Interception by a filter fibre: what changes when one condition changes?

THE QUESTION

A fluid carries polystyrene spheres of diameter d_p = 100 nm through a mat of PTFE fibres of diameter d_f = 400 nm. A sphere is intercepted when its centre, following the flow, comes within one particle radius of a fibre surface. For the model mat we assume a solid fraction α = 0.05 and a thickness L = 0.1 mm. In which direction, and by what factor, does capture change if, with everything else fixed,

1. the particle diameter is doubled or halved,
2. the fibre diameter is halved,
3. the solid fraction is doubled,
4. the flow velocity or the viscosity is doubled,
5. the fluid is allowed to slip along the fibre surface?

PREMISES

• The fibres are parallel circular cylinders of radius a = d_f/2, at right angles to the mean flow.
• The fluid is Newtonian and incompressible, and its flow is steady and without inertia (Stokes flow). It does not slip on the fibre, except in change 5.
• The neighbouring fibres are represented by Kuwabara's cell. Each fibre lies on the axis of a cylinder of radius b = a/√α, which has the same solid fraction as the mat. On the cell boundary the radial velocity is that of a uniform stream of speed U, and the vorticity is zero.
• The spheres do not disturb the flow, and their centres move with the fluid. Brownian motion, particle inertia, gravity and forces acting at a distance are left out. A sphere that touches a fibre stays there, and the deposit does not alter the flow.
• The fluid is remixed between cells, so each cell receives the local mean number concentration n.

All efficiencies and penetrations below are those of this model.

THE FLOW AROUND ONE FIBRE

Take polar coordinates r, θ about the fibre axis, with θ = 0 pointing downstream. Write ρ = r/a, so that the cell boundary is at ρ_b = 1/√α, and let primes denote d/dρ. The stream function ψ gives u_r = (1/r) ∂ψ/∂θ and u_θ = −∂ψ/∂r. The difference in ψ between two streamlines is the volume flow between them per unit fibre length.

The curl of the Stokes equation is ∇⁴ψ = 0, and the vorticity is −∇²ψ. Put

ψ = U a F(ρ) sin θ.   (1)

Then ∇²ψ = (U/a)(DF) sin θ, where DF = F″ + F′/ρ − F/ρ². The equation D(DF) = 0 has the general solution

F = c₁ρ + c₂/ρ + c₃ρ ln ρ + c₄ρ³,  with DF = 2c₃/ρ + 8c₄ρ.

Zero vorticity at ρ_b gives c₄ = −αc₃/4. The wall conditions F(1) = F′(1) = 0 then give c₁ = −(1 − α)c₃/2 and c₂ = (1 − α/2)c₃/2. The remaining condition, F(ρ_b) = ρ_b, gives c₃ = 1/Ku. Thus F = f/(2Ku), with

f(ρ) = 2ρ ln ρ − (1 − α)ρ + (1 − α/2)/ρ − (α/2)ρ³,   (2)

Ku = −(1/2) ln α − 3/4 + α − α²/4.   (3)

Ku is the Kuwabara factor. The streamwise velocity is U[(F/ρ) cos²θ + F′ sin²θ]. Its average over the cell, counting zero inside the fibre, is Uαρ_b F(ρ_b) = U. So U is the face velocity, the volume flow per unit area of the mat.

THE LIMITING STREAMLINE

Inside the cell Df = 4/ρ − 4αρ is positive. Since Df = [(ρf)′/ρ]′ and f(1) = f′(1) = 0, integration outwards gives f > 0. Then (ρf′)′ = ρDf + f/ρ is positive too, so f increases with ρ.

Along a streamline f sin θ is constant, so the streamline is closest to the fibre at θ = ±π/2. Define R = d_p/d_f. The limiting streamline passes that point one particle radius from the surface, at ρ = 1 + R, and has ψ = U a F(1 + R). Spheres on streamlines nearer the axis are caught; those farther out pass.

On the cell boundary ψ = Uy, with y = r sin θ. The limiting streamline therefore enters the cell at y₀ = a F(1 + R). Counting both sides, the fibre catches 2nUy₀ spheres per unit length and time. We define the single-fibre efficiency E_R as this rate divided by nUd_f. Then E_R = y₀/a, or

E_R = [(1 + R)/(2Ku)] [2 ln(1 + R) − 1 + α + (1 − α/2)/(1 + R)² − (α/2)(1 + R)²].   (4)

The grazing point has to lie inside the cell, which requires 1 + R < 1/√α. Every case below meets this condition.

TWO TOOLS FOR REASONING

The first tool is the near-wall picture. From (2), f″(1) = 4(1 − α), so at θ = π/2 the speed at a small distance z from the wall is Gz, with wall shear rate G = 2(1 − α)U/(a Ku). The capture layer has thickness h = d_p/2 and carries the flow Gh²/2. Dividing by Ua gives the small-R limit of (4):

E_R ≈ (1 − α)R²/Ku.   (5)

One power of R comes from the thickness of the layer and the other from the speed within it.

The direction of the error in (5) follows from Taylor's theorem with integral remainder:

f(1 + R)/R² = ∫₀¹ (1 − t) f″(1 + Rt) dt.

The third derivative, f‴ = −2/ρ² − 3(2 − α)/ρ⁴ − 3α, is negative. Hence E_R/R² falls as R grows: (5) is an upper bound, and E_R rises more slowly than R².

The second tool is the particle balance of the mat. The fibre length per unit volume is 4α/(πd_f²), and each unit length removes nUd_f E_R spheres per unit time. At depth x, therefore, U dn/dx = −4αnU E_R/(πd_f). The penetration P, the fraction of spheres that leave the mat, is

P = exp(−γ),  γ = 4αE_R L/(πd_f).   (6)

A change that multiplies γ by k turns P into Pᵏ.

THE REFERENCE CASE

Here R = 0.250 and Ku = 0.797. Equation (4) gives E_R = 0.0637, so the limiting streamline enters the cell 12.7 nm from the centre line. Equation (5) gives 0.0745, which is 17 % higher. From (6), γ = 1.01 and P = 0.363.

CHANGE 1: PARTICLE DIAMETER DOUBLED OR HALVED

Reasoning. The flow field stays the same, and the capture layer of a larger sphere reaches farther into it. Because f increases, E_R rises. Because E_R/R² falls, doubling d_p gives a factor below 4, and halving it gives a factor above 1/4. The exponent γ changes by the same factor as E_R.

Calculation. For d_p = 200 nm, R = 0.500 and E_R = 0.224, which is 3.52 times the reference value. The penetration falls to 0.0283. For d_p = 50 nm, R = 0.125 and E_R = 0.0171, a factor of 0.269, and the penetration rises to 0.761. To hold these smaller spheres back as well as the original ones, the mat would need a thickness of 0.371 mm.

CHANGE 2: FIBRE DIAMETER HALVED

Reasoning. At fixed α the cell shrinks with the fibre, and the flow pattern in the coordinate ρ is unchanged. R doubles, so E_R rises just as it does for the doubled particle. In addition, the same solid volume now makes four times the fibre length, each fibre presenting half the width. This multiplies γ by a further 2, so we predict an increase of γ by a factor below 8.

Calculation. For d_f = 200 nm, E_R = 0.224. The exponent grows by a factor of 7.03 to γ = 7.13, and P = 8.03 × 10⁻⁴. Doubling the particle and halving the fibre give the same single-fibre efficiency, but the second penetration is the square of the first.

CHANGE 3: SOLID FRACTION DOUBLED

Reasoning. R stays fixed, while the cell boundary moves inwards and the same face velocity has to be carried through narrower gaps. We expect a larger wall shear rate, which is proportional to (1 − α)/Ku.

To confirm the sign, note that dKu/dα = −(1 − α)²/(2α) and that Ku = 0 at α = 1. So Ku is the integral of (1 − t)²/(2t) from t = α to 1. Replacing t by α in the denominator shows that Ku < (1 − α)³/(6α), and therefore

d ln[(1 − α)/Ku]/dα = (1 − α)²/(2αKu) − 1/(1 − α) > 2/(1 − α) > 0.

For the size, Ku drops from 0.797 to 0.499 when α becomes 0.10. Equation (5) then predicts a factor of 1.51 in E_R. There is also twice as much fibre, so the predicted factor in γ is 3.03.

Calculation. Equation (4) gives E_R = 0.0954, a factor of 1.50. The exponent grows by a factor of 3.00, and P = 0.0479. Equation (5) predicts this ratio better than it predicts either efficiency, because it is too high in both cases and most of the excess cancels.

The same extra fibre could instead be used to double L at the original α. That would double γ and give P = 0.132, so in this model the denser mat catches more than the thicker one.

CHANGE 4: VELOCITY OR VISCOSITY DOUBLED

Reasoning. The viscosity appears neither in ∇⁴ψ = 0 nor in the boundary conditions at given U. The velocity multiplies ψ in (1) as a whole. Neither alters the shape of a streamline, so we predict no change in efficiency as long as the premises of Stokes flow and of spheres that follow the fluid hold.

Calculation. Equations (4) and (6) contain neither quantity, so E_R = 0.0637 and P = 0.363 as before. At doubled U each fibre catches twice as many spheres per unit time, and twice as many arrive.

CHANGE 5: SLIP AT THE FIBRE SURFACE

Replace the no-slip condition by Navier's condition: the tangential velocity at the wall equals a slip length ℓ times the wall shear rate. We assume ℓ = 10 nm as a model parameter.

Reasoning. Slip adds speed in the capture layer, where the fluid was slowest, so E_R should rise. For an estimate, treat the wall as flat and hold G fixed. The speed becomes G(z + ℓ), and the layer carries G(h²/2 + ℓh). The predicted factor is 1 + 2ℓ/h = 1.40. In this estimate the length against which ℓ counts is the particle radius.

Calculation. At r = a the condition reads u_θ = ℓ(∂u_θ/∂r − u_θ/r). With λ = ℓ/a it becomes

F′(1) = λ[F″(1) − F′(1)].

The function g(ρ) = ρ − 1/ρ has Dg = 0 and g(1) = 0. Adding a multiple sg to f therefore keeps the wall impermeable and the cell boundary free of vorticity. Since g′(1) = 2 and g″(1) = −2, the slip condition gives 2s = 4λ(1 − α − s), or

s = 2λ(1 − α)/(1 + 2λ).

The condition F(ρ_b) = ρ_b fixes the normalisation, F = (f + sg)/[2Ku + s(1 − α)]. Both f and g increase with ρ, so the limiting streamline is found as before:

E_slip = [f(1 + R) + s g(1 + R)]/[2Ku + s(1 − α)].   (7)

This is a weighted mean of the no-slip efficiency and g(1 + R)/(1 − α), with weights 2Ku and s(1 − α). The second value is 0.474 here, larger than the first, so any positive slip length raises the efficiency of this mat.

With λ = 0.050 and s = 0.0864, equation (7) gives E_slip = 0.0837, a factor of 1.32. Using it in (6) gives P = 0.264. The gain is smaller than the flat-wall estimate. That estimate held the wall shear rate fixed, whereas the solution multiplies it by 2Ku/{(1 + 2λ)[2Ku + s(1 − α)]} = 0.865.

Slip also changes the dependence on size. For small R, (7) tends to 2sR/[2Ku + s(1 − α)], which is linear in R instead of quadratic. For spheres of half the diameter the same slip length gives the larger factor 1.66.

The change from a quadratic to a linear dependence on size shows as a change of slope when the efficiencies are plotted against $d_p$ on logarithmic axes, with $d_f$ = 400 nm, α = 0.05 and ℓ = 10 nm held fixed. Without slip, (4) approaches the upper bound (5), a line of slope 2, for small spheres and falls increasingly below it for large ones. The slip result (7) bends towards slope 1 at the small end, so its gap to the no-slip curve, the factor gained by slip, is widest for the smallest spheres.

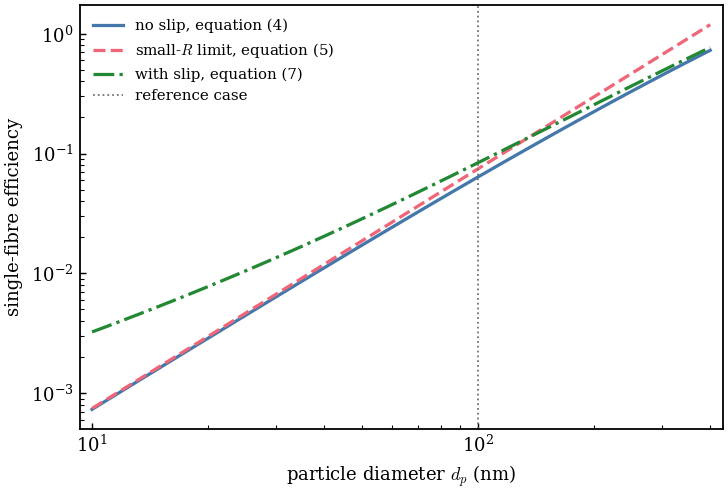

THE RESPONSES SIDE BY SIDE

Case | single-fibre efficiency | factor in γ | penetration P
Reference | 0.0637 | 1 | 0.363
d_p doubled | 0.224 | 3.52 | 0.0283
d_p halved | 0.0171 | 0.269 | 0.761
d_f halved | 0.224 | 7.03 | 8.03 × 10⁻⁴
α doubled | 0.0954 | 3.00 | 0.0479
U or viscosity doubled | 0.0637 | 1 | 0.363
Slip length 10 nm | 0.0837 | 1.32 | 0.264

Of these changes, halving the fibre diameter lowers the penetration most: it doubles R and also doubles the projected fibre area in the mat.